\section*{Purge suppression of oil backstreaming in a foreline}

A straight foreline has uniform cross-section $A$. Its pump end is at $z=0$, and $z$ increases upstream, away from the pump. Nitrogen enters at $z=L$ and flows towards the pump. Oil vapour enters at $z=0$ and diffuses against the nitrogen.

The premises are a steady state, uniform temperature $T$ and pressure $p$, dilute oil vapour, plug flow (one gas speed $u$ over the whole section), and walls that neither absorb nor release oil. Throughput $Q$ means pressure times volume flow rate, taken at the line temperature. The oil number density is $n(z)$, with $n(0)=n_0$, and its net flux $J$ is positive upstream.

\subsection*{Problem 1: From throughput to gas speed}

Express the purge speed $u$ through $Q$, $p$ and $A$.

\textbf{Predict first.} If the pressure doubles at fixed throughput, does the gas move faster or slower?

\textbf{Solution.} Plug flow carries a volume $Au$ per unit time, so $Q=pAu$ and
\begin{equation}
u=\frac{Q}{pA}.
\end{equation}
Doubling $p$ halves the speed. Taken alone, this would weaken the purge. The next problem finds what the pressure does to the opposing diffusion.

\subsection*{Problem 2: How diffusion depends on pressure}

Treat oil and nitrogen molecules as elastic hard spheres whose centres are a distance $\sigma$ apart at contact. Let their reduced mass be $\mu$ and the nitrogen number density $N=p/(k_{\mathrm B}T)$. Both gases have Maxwellian velocities, with a mean relative drift $w$ that is small compared with the thermal speed. Find the drag on an oil molecule, and from it the product $pD$.

\textbf{Predict first.} Twice as many nitrogen molecules give twice as many collisions. What should happen to $D$?

\textbf{Solution.} Hard-sphere scattering is isotropic in the centre-of-mass frame. A collision at relative velocity $\mathbf g$ therefore removes, on average, momentum $\mu\mathbf g$ from the oil molecule. The collision rate at that velocity is $N\pi\sigma^2 g$, so the drag along the drift is
\begin{equation}
F=N\mu\pi\sigma^2\,\langle g\,g_z\rangle .
\end{equation}
To first order in $w$, the distribution of $\mathbf g$ is
\begin{equation}
f=f_0\left(1+\frac{\mu g_z w}{k_{\mathrm B}T}\right),\qquad
f_0=\left(\frac{\mu}{2\pi k_{\mathrm B}T}\right)^{3/2}
e^{-\mu g^2/(2k_{\mathrm B}T)} .
\end{equation}
The term without $w$ averages to zero by symmetry. In the other term, the angular average of $g_z^2$ is $g^2/3$. Hence
\begin{equation}
\langle g\,g_z\rangle=\frac{\mu w}{3k_{\mathrm B}T}
\int_0^\infty 4\pi g^5 f_0\,dg=\frac43\,\bar v\,w,
\qquad \bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi\mu}} .
\end{equation}
The drag is $F=\zeta w$ with
\begin{equation}
\zeta=\frac43 N\mu\pi\sigma^2\bar v .
\end{equation}

Now balance forces on the oil vapour, with its inertia neglected. If its mean velocity is $v$ and the nitrogen velocity is $-u$, the partial-pressure gradient balances the drag:
\begin{equation}
-k_{\mathrm B}T\frac{dn}{dz}=n\zeta(v+u).
\end{equation}
Solving for $J=nv$ gives
\begin{equation}
J=-D\frac{dn}{dz}-un,\qquad D=\frac{k_{\mathrm B}T}{\zeta}.
\end{equation}
Since $p=Nk_{\mathrm B}T$, the density $N$ cancels from the product:
\begin{equation}
pD=\frac{3}{8\sigma^2}\sqrt{\frac{(k_{\mathrm B}T)^3}{2\pi\mu}} .
\end{equation}
At fixed temperature $pD$ is independent of pressure, so doubling $p$ halves $D$.

\subsection*{Problem 3: The upstream profile}

Suppose no oil is consumed or removed upstream of the purge inlet. Find $n(L)/n_0$.

\textbf{Predict first.} Both $u$ and $D$ vary as $1/p$ at fixed $Q$. Which combination of them can set a decay length, and what becomes of the pressure?

\textbf{Solution.} In the steady state, whatever oil crosses a section must be removed beyond it. Nothing is removed there, so $J=0$ throughout the line:
\begin{equation}
\frac{dn}{dz}=-\frac{u}{D}\,n
\quad\Longrightarrow\quad
n(z)=n_0e^{-uz/D}.
\end{equation}
The decay length is $D/u$. Inserting $u=Q/(pA)$ at $z=L$ gives
\begin{equation}
\frac{n(L)}{n_0}=e^{-P},\qquad
P=\frac{uL}{D}=\frac{QL}{A\,(pD)} .
\end{equation}
The pressure enters through $pD$ alone, and Problem 2 showed that this product is fixed at given temperature. The suppression is therefore set by throughput, not by pressure.

\textbf{Check yourself.} What if the gas speed is held fixed instead of the throughput? Then $P=uL/D$ is proportional to $p$, because $D$ varies as $1/p$. The pressure independence belongs to the condition of fixed $Q$.

\subsection*{Problem 4: An upstream end that captures oil}

Replace the condition at the inlet by a perfect sink, $n(L)=0$. Find the oil flux that reaches it, relative to the flux without purge.

\textbf{Predict first.} Will the flux ratio again be $e^{-P}$?

\textbf{Solution.} The flux $J$ is now a nonzero constant. Multiply the flux equation by $e^{uz/D}/D$ and collect the derivative:
\begin{equation}
\frac{d}{dz}\left(n\,e^{uz/D}\right)=-\frac{J}{D}\,e^{uz/D}.
\end{equation}
Integration from $0$ to $L$, with $n(L)=0$, yields
\begin{equation}
n_0=\frac{J}{D}\int_0^L e^{uz/D}\,dz
\quad\Longrightarrow\quad
J=\frac{u\,n_0}{e^{P}-1}.
\end{equation}
Without purge the profile is linear and the flux is $J_0=Dn_0/L$. The ratio is
\begin{equation}
\frac{J}{J_0}=\frac{P}{e^{P}-1}.
\end{equation}
It tends to 1 as $P\to0$, as it must. For $P>0$ it exceeds $e^{-P}$ by the factor $P/(1-e^{-P})$, which is greater than 1 because $e^{-P}>1-P$. The density ratio of Problem 3 and this flux ratio answer different questions, but both depend on $P$ alone. Pressure independence at fixed throughput therefore holds for both.

\subsection*{Problem 5: Nitrogen against perfluoropolyether vapour}

A foreline at 298 K has an inner diameter of 40 mm and a purged length of 0.5 m. The nitrogen throughput is 0.005 Pa\,m$^3$/s. Represent the perfluoropolyether vapour by a model molecule of assumed mass 2000 amu and assumed contact distance $\sigma=$ 1.0 nm with nitrogen. The nitrogen mass is 28 amu. Find the suppression at 50 Pa and at 500 Pa, then the throughput that gives a density ratio of 10⁻⁶.

\textbf{Predict first.} Which entries in a table of $u$, $D$ and $P$ will change between the two pressures?

\textbf{Solution.} First check the continuum premise at the lower pressure, where free paths are longer. With an assumed nitrogen collision diameter $d=$ 0.4 nm, the nitrogen mean free path is
\begin{equation}
\lambda=\frac{k_{\mathrm B}T}{\sqrt2\,\pi d^2p},
\end{equation}
which gives 0.116 mm. A heavy oil molecule also keeps its direction for a while. Drag stops it in a time $m/\zeta=mD/(k_{\mathrm B}T)$, where $m$ is its mass. At the thermal speed $\sqrt{k_{\mathrm B}T/m}$ along one axis, it covers
\begin{equation}
\ell=D\sqrt{\frac{m}{k_{\mathrm B}T}},
\end{equation}
or 0.105 mm. Both lengths are below one hundredth of the line diameter, and $\ell$ is also below one hundredth of the decay length $D/u$. Both vary as $1/p$, so they are smaller still at the higher pressure.

The formula of Problem 2 gives $pD=$ 0.184 Pa\,m$^2$/s for the model vapour. The two cases are then:

\begin{center}
\begin{tabular}{lcc}
\hline
Pressure (Pa) & 50 & 500 \\
\hline
Purge speed $u$ (mm/s) & 79.6 & 7.96 \\
Diffusivity $D$ (cm$^2$/s) & 36.9 & 3.69 \\
Exponent $P=uL/D$ & 10.8 & 10.8 \\
\hline
\end{tabular}
\end{center}

The speed and the diffusivity change by the same factor, and the exponent stays put. With no oil removed upstream, the density ratio at the purge inlet is 2.06 × 10⁻⁵ at either pressure. If the inlet end is instead a perfect sink, the flux ratio of Problem 4 is 2.22 × 10⁻⁴.

For a chosen density ratio $r$, invert the exponential:
\begin{equation}
Q=\frac{A\,(pD)}{L}\,\ln\frac1r .
\end{equation}
The target ratio of 10⁻⁶ requires 0.00640 Pa\,m$^3$/s in this model.

\textbf{One last prediction.} What does doubling the throughput do to the density ratio? It doubles $P$, so the ratio is squared: the original 2.06 × 10⁻⁵ becomes 4.24 × 10⁻¹⁰. Doubling the pressure at fixed throughput and temperature, within the continuum premises, leaves the ratio unchanged.

The density ratio falls along a straight line on the logarithmic scale as the throughput rises, and the flux ratio for a perfect sink stays above it. Both are plotted against $Q$ for the model vapour at 298 K, in a line of inner diameter 40 mm and purged length 0.5 m. The density ratio crosses its target of 10⁻⁶ at 0.00640 Pa\,m$^3$/s, where the flux ratio is still higher.

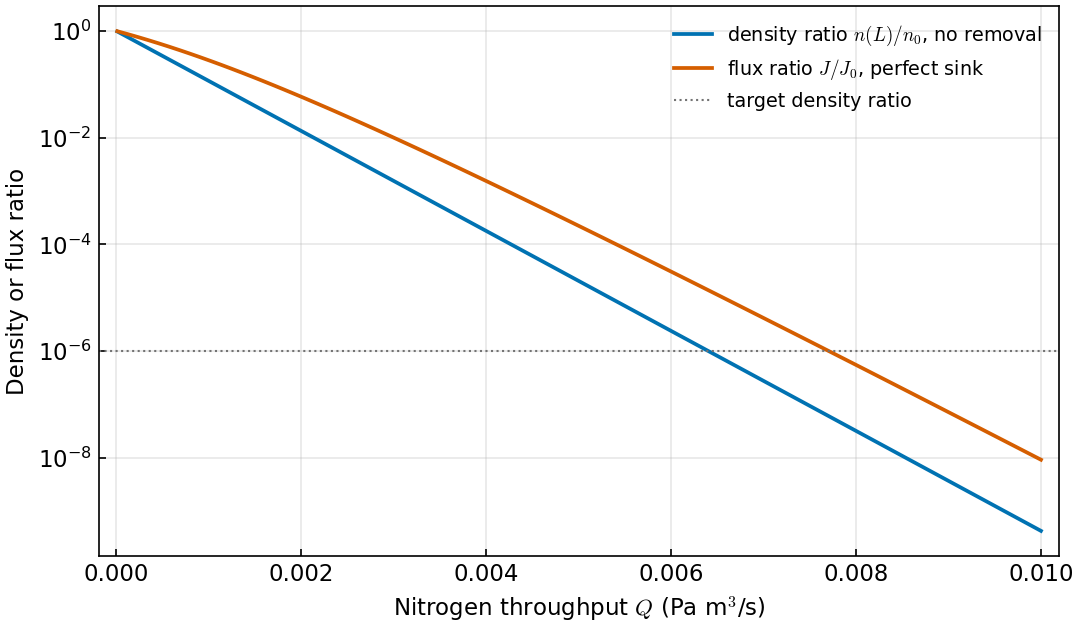

